In a sensitivity-enhanced HSQC experiment, two echoes of lengths $\delta_1$ and $\delta_2$ return both components of the heteronuclear magnetization to the protons. The gain $G$ compares the result with an ordinary phase-cycled HSQC of equal measuring time; negative $G$ means an inverted peak. The curves are calculated for ideal pulses, no relaxation and $n$ equivalent protons I on one heteronucleus S, with one-bond coupling $J$. For each group, $\delta_2$ is matched to its own $J$.

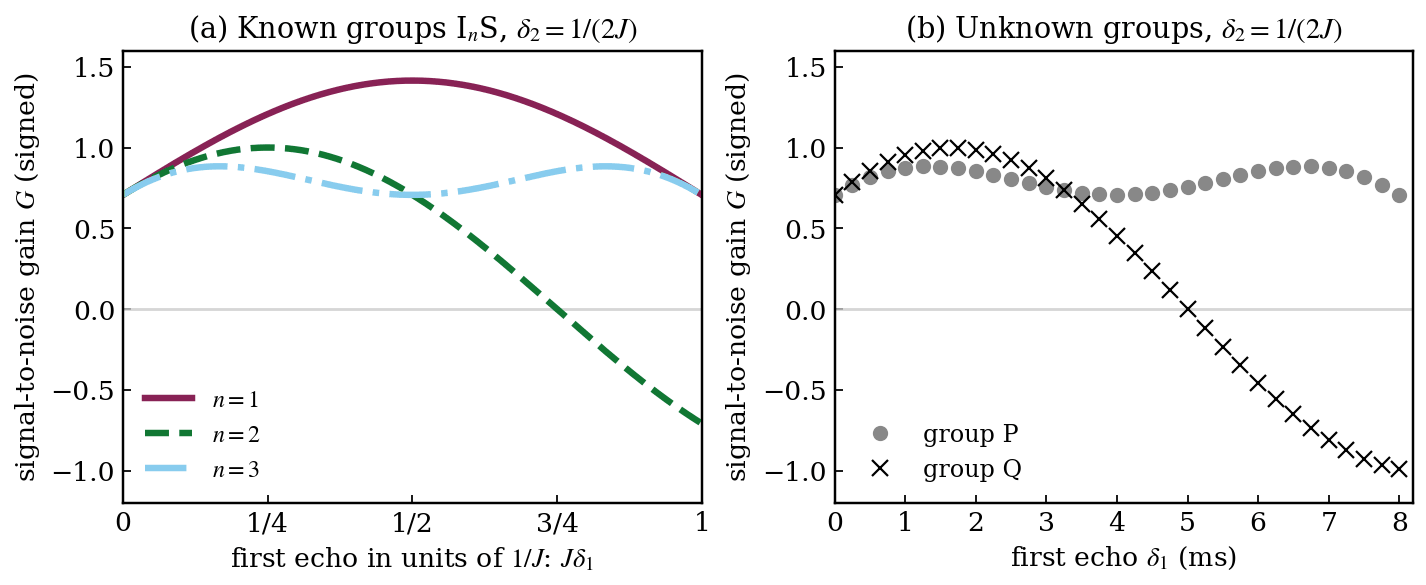

**Exercise**

1. Determine $n$ for groups P and Q.
2. Determine $J$ for each, using features whose positions can be read sharply.
3. At what $\delta_1$, beyond the plotted range, does Q first reach its most negative gain?

**Solution**

**1.** The grey points form two equal humps and stay positive, as only the light blue curve in (a) does: P has $n=3$. The crosses rise to one maximum and then change sign, like the green curve: Q has $n=2$.

The shapes follow from

$$G=\frac{\sin\theta+\cos^{n-1}\theta}{\sqrt2},\qquad \theta=\pi J\delta_1 .$$

The sine is the component refocused by the first echo. The other component survives that echo with one factor $\cos\theta$ for each of the $n-1$ passive protons. One such factor can turn negative; its square cannot.

**2.** Maxima are flat, so steep places serve better. For Q, take the zero crossing. It lies at $J\delta_1=3/4$ in (a) and at $\delta_1\approx5.0$ ms in (b):

$$J_Q\approx\frac{0.75}{5.0\times10^{-3}\ \text{s}}=150\ \text{Hz}.$$

For P, take the return to the starting height after the second hump, at $J\delta_1=1$ in (a) and $\delta_1\approx8.0$ ms in (b):

$$J_P\approx\frac{1}{8.0\times10^{-3}\ \text{s}}=125\ \text{Hz}.$$

The dip between the grey humps provides a check: it should lie at half this time, and it does.

**3.** For $n=2$, $G=\sin(\theta+\pi/4)$, which first reaches $-1$ at $\theta=5\pi/4$. Hence

$$\delta_1=\frac{5}{4J_Q}\approx8.3\ \text{ms},$$

just past the last cross, where the points are already levelling off.